# Cycle-averaged limiting current of Ag⁺ under a slowly reversing shear

I want the mean limiting current on a flush electrode when a paddle drives the solution back and forth with wall shear rate $s(t)=s_0\cos\omega t$. The reference is the same electrode under the steady shear rate $s_0$. I first solve the steady problem, then average it over phase.

## Premises and conventions

- The electrode occupies $0<x<L$ on the plane wall $y=0$, with $x$ along the flow. It is flush with an insulating wall, and nothing varies along $z$.
- Within the diffusion layer the velocity is $u=s(t)\,y$ along $x$, with no component along $y$. No other motion is present.
- Supporting electrolyte is in excess, so I leave out migration of Ag⁺. The diffusivity $D$ is constant and the bulk concentration is $c_b$.
- The reaction is $\mathrm{Ag^+}+e^-\to\mathrm{Ag}$, without side reactions. The potential holds $c=0$ on the electrode throughout the cycle.
- Cathodic current density $j$ is counted positive, so $j=F\,D\,\partial c/\partial y$ at $y=0$, where $F$ is the Faraday constant.

Conservation of Ag⁺ then reads

$$\frac{\partial c}{\partial t}+s_0\cos(\omega t)\,y\,\frac{\partial c}{\partial x}=D\left(\frac{\partial^2c}{\partial x^2}+\frac{\partial^2c}{\partial y^2}\right).$$

## What the quasi-steady Lévêque limit means

I choose the length and time

$$\ell_0=\left(\frac{DL}{s_0}\right)^{1/3},\qquad \tau_0=\frac{\ell_0^2}{D}=\left(\frac{L^2}{D s_0^2}\right)^{1/3},$$

and set $X=x/L$, $Y=y/\ell_0$, $\varphi=\omega t$. Multiplying the conservation law by $\ell_0^2/D$ and using $s_0\ell_0^3/(DL)=1$ gives

$$\varepsilon\,\frac{\partial c}{\partial\varphi}+\cos\varphi\;Y\frac{\partial c}{\partial X}=\frac{\partial^2c}{\partial Y^2}+\kappa\,\frac{\partial^2c}{\partial X^2},\qquad \varepsilon=\omega\tau_0,\quad \kappa=\left(\frac{\ell_0}{L}\right)^2.$$

The quasi-steady premise drops the term in $\varepsilon$, and the Lévêque premise drops the term in $\kappa$. I apply both at each phase with $\cos\varphi\neq0$, and I take the solution arriving at the upstream edge to have concentration $c_b$. The two reversal instants per cycle have zero duration, so they add nothing to the integral of a bounded current.

## Steady solution for positive shear

For a fixed $s>0$ the problem is

$$s\,y\,\frac{\partial c}{\partial x}=D\,\frac{\partial^2c}{\partial y^2},$$

with $c=c_b$ at $x=0$ and as $y\to\infty$, and $c=0$ at $y=0$ for $0<x<L$. I try $c=c_b\,\theta(\eta)$ with

$$\eta=g\,y,\qquad g(x)=\left(\frac{s}{9Dx}\right)^{1/3}.$$

Since $g\propto x^{-1/3}$, the derivatives are

$$\frac{\partial c}{\partial x}=-\frac{c_b\,\eta}{3x}\,\theta',\qquad \frac{\partial^2c}{\partial y^2}=c_b\,g^2\,\theta''.$$

I insert these, put $y=\eta/g$, and use $g^3=s/(9Dx)$:

$$\theta''=-\frac{s\,\eta^2}{3xD\,g^3}\,\theta'=-3\eta^2\,\theta'.$$

One integration gives $\theta'=A\,e^{-\eta^3}$. The condition $\theta(0)=0$ fixes the lower limit of the second integral, and $\theta(\infty)=1$ fixes $A$. With $v=q^3$,

$$\int_0^\infty e^{-q^3}dq=\frac13\int_0^\infty v^{-2/3}e^{-v}dv=\frac13\,\Gamma\!\left(\tfrac13\right)=\Gamma\!\left(\tfrac43\right),$$

so that

$$\theta(\eta)=\frac{1}{\Gamma(4/3)}\int_0^\eta e^{-q^3}dq.$$

The inlet condition is met too, because $\eta\to\infty$ as $x\to0$ at fixed $y>0$.

The wall gradient is $c_b\,g\,\theta'(0)=c_b\,g/\Gamma(4/3)$, so the local current density is

$$j(x)=\frac{F D c_b}{\Gamma(4/3)}\left(\frac{s}{9Dx}\right)^{1/3}.$$

For the average over the electrode I need $\frac1L\int_0^L x^{-1/3}dx=\frac32L^{-1/3}$. Hence

$$\bar j(s)=K\,F c_b\left(\frac{D^2 s}{L}\right)^{1/3},\qquad K=\frac{3}{2\cdot 9^{1/3}\,\Gamma(4/3)},$$

where $K=$ 0.8075.

As a check on $K$, I compare the uptake with the Ag⁺ deficit carried past the downstream edge. Integrating the steady equation over the region above the electrode gives

$$\int_0^\infty s\,y\,\bigl[c_b-c(L,y)\bigr]dy=\frac{L\,\bar j}{F}=K\,c_b\,(D^2sL^2)^{1/3}.$$

For the test values $s=$ 1.3, $D=$ 0.4, $L=$ 0.7 and $c_b=1$ in arbitrary consistent units, numerical integration of the left side gives 0.37721. The right side gives 0.37721.

## Reversed shear

For $s<0$ the upstream edge is $x=L$. With $x'=L-x$, the derivative changes sign and the equation becomes

$$|s|\,y\,\frac{\partial c}{\partial x'}=D\,\frac{\partial^2c}{\partial y^2},$$

with $c=c_b$ at $x'=0$. This is the problem already solved. The local profile is mirrored, while its average over the electrode is unchanged:

$$\bar j(s)=K F c_b\left(\frac{D^2|s|}{L}\right)^{1/3}.$$

The absolute value matters here: the deposition current stays cathodic in both directions. It repeats every half cycle of the paddle, because $|\cos\varphi|$ has period $\pi$.

## Average over the cycle

Let angle brackets denote a time average over one full period. Everything except $|\cos\varphi|^{1/3}$ is constant, so

$$\rho\equiv\frac{\langle\bar j\rangle}{\bar j(s_0)}=\frac1{2\pi}\int_0^{2\pi}|\cos\varphi|^{1/3}d\varphi=\frac2\pi\int_0^{\pi/2}\cos^{1/3}\!\varphi\,d\varphi.$$

The last step uses the four equal quarter cycles. I substitute $v=\sin^2\varphi$, for which

$$d\varphi=\frac{dv}{2\,v^{1/2}(1-v)^{1/2}},\qquad \cos^{1/3}\varphi=(1-v)^{1/6}.$$

The integral becomes a beta function:

$$\int_0^{\pi/2}\cos^{1/3}\!\varphi\,d\varphi=\frac12\int_0^1v^{-1/2}(1-v)^{-1/3}dv=\frac12\,\frac{\Gamma(1/2)\,\Gamma(2/3)}{\Gamma(7/6)}.$$

With $\Gamma(1/2)=\sqrt\pi$ this yields

$$\boxed{\;\frac{\langle\bar j\rangle}{\bar j(s_0)}=\frac{\Gamma(2/3)}{\sqrt\pi\;\Gamma(7/6)}\;}$$

and the value is $\rho=$ 0.8235. Under the stated premises the ratio contains neither $D$, $L$, $c_b$, $s_0$ nor $\omega$.

## Two comparisons with steady flow

A steady shear rate $s_{\rm eq}$ gives the same mean current if $(s_{\rm eq}/s_0)^{1/3}=\rho$. So $s_{\rm eq}=\rho^3s_0$, with $\rho^3=$ 0.558.

I can also compare with a steady flow whose shear rate equals the mean magnitude $\langle|s|\rangle=2s_0/\pi$. The cube root is strictly concave and $|\cos\varphi|$ is not constant, so Jensen's inequality gives

$$\rho<\left(\frac2\pi\right)^{1/3}.$$

The right side is 0.8603. Inserting the mean magnitude of the shear into the steady formula therefore overestimates the mean current.

## Where the metal goes

The same solution gives the time-averaged deposition profile. Let $\xi=x/L$. During the forward half cycle the local current divided by its electrode average is $\frac23\xi^{-1/3}$; during the reverse half it is $\frac23(1-\xi)^{-1/3}$. Both halves carry equal charge, so the cycle-averaged profile is

$$p(\xi)=\frac13\left[\xi^{-1/3}+(1-\xi)^{-1/3}\right].$$

Its second derivative,

$$p''(\xi)=\frac{4}{27}\left[\xi^{-7/3}+(1-\xi)^{-7/3}\right],$$

is positive, and $p$ is symmetric about $\xi=\frac12$. The minimum therefore lies at the centre and equals $\frac23\,2^{1/3}$, which is 0.840. Steady one-way flow has its minimum at the downstream edge, with the value $\frac23$. Reversal lowers the mean current relative to steady $s_0$, but raises the lowest relative deposition rate.

Position $\xi$ along the electrode is the variable in the figure, which shows the local current density for forward flow, reverse flow and the full cycle, each divided by its own electrode average, so that no other parameter enters. The one-way profiles fall steadily from their upstream edges, whereas the cycle average rises towards both edges. All three curves meet at the centre, where the cycle average has its minimum of 0.840.

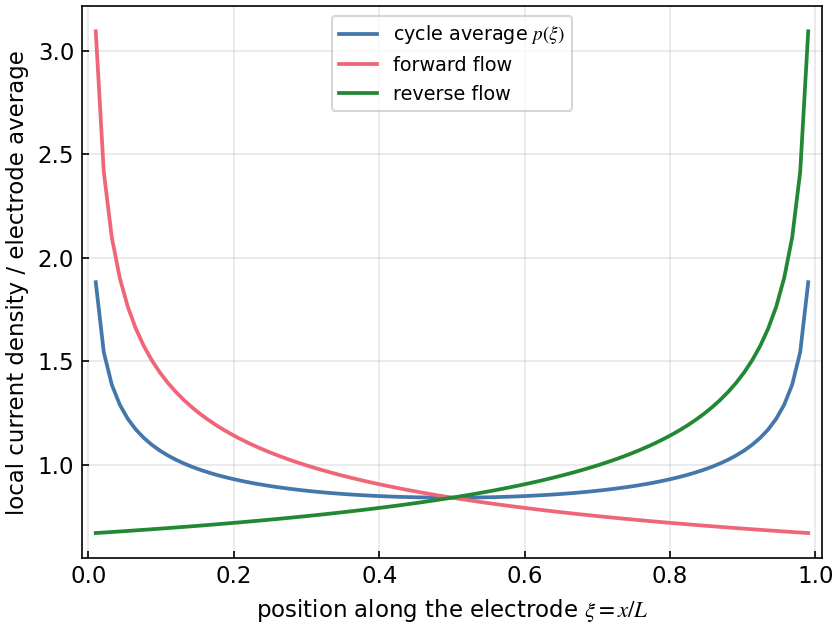

## The phase window around reversal

The quasi-steady premise needs a scale near $\cos\varphi=0$. Let $\psi$ be the phase distance from a reversal, so $|\cos\varphi|=\sin\psi$. For small $\psi$ the instantaneous shear rate is $s_0\psi$, and replacing $s_0$ by this in $\tau_0$ gives the relaxation time $\tau_0\psi^{-2/3}$. I define the window edge $\psi_*$ by setting this equal to the time $\psi/\omega$ from reversal:

$$\tau_0\psi_*^{-2/3}=\frac{\psi_*}{\omega}\quad\Rightarrow\quad\psi_*=\varepsilon^{3/5}.$$

A cycle contains four intervals of width $\psi_*$ next to reversals. Because $\sin\psi\le\psi$, the fraction $w$ of the charge that the quasi-steady formula assigns to them obeys

$$w\le\frac{4}{2\pi\rho}\int_0^{\psi_*}\psi^{1/3}d\psi=\frac{3\,\psi_*^{4/3}}{2\pi\rho}=\frac{3\,\varepsilon^{4/5}}{2\pi\rho}.$$

This bound tends to zero with $\varepsilon$. It measures the formula's own charge inside the windows, and is not a bound on the error of the mean current.

## Numerical illustration: Ag⁺ on a 1 mm electrode

I take an electrode of length $L=$ 1 mm along the flow, a peak shear rate $s_0=$ 100 s⁻¹, a period of 1000 s and a bulk Ag⁺ concentration of 10 mol/m³. For the diffusivity I use an assumed model value, $D=$ 1.5 × 10⁻⁹ m²/s. The current densities below are therefore results of this model.

First the scales:

- diffusion length $\ell_0=$ 24.7 µm and relaxation time $\tau_0=$ 0.405 s;
- dropped coefficients $\varepsilon=$ 0.00255 and $\kappa=$ 6.08 × 10⁻⁴;
- window edge $\psi_*=$ 0.0278 rad, with a charge fraction of at most 0.00488.

Steady shear at $s_0$ gives

$$\bar j(s_0)=K F c_b\left(\frac{D^2s_0}{L}\right)^{1/3},$$

which is 47.4 A/m². Multiplying by $\rho$, I obtain the cycle-averaged limiting current density

$$\langle\bar j\rangle=\rho\,\bar j(s_0),$$

or 39.0 A/m². A steady shear rate of 55.8 s⁻¹ would deliver the same mean current on this electrode.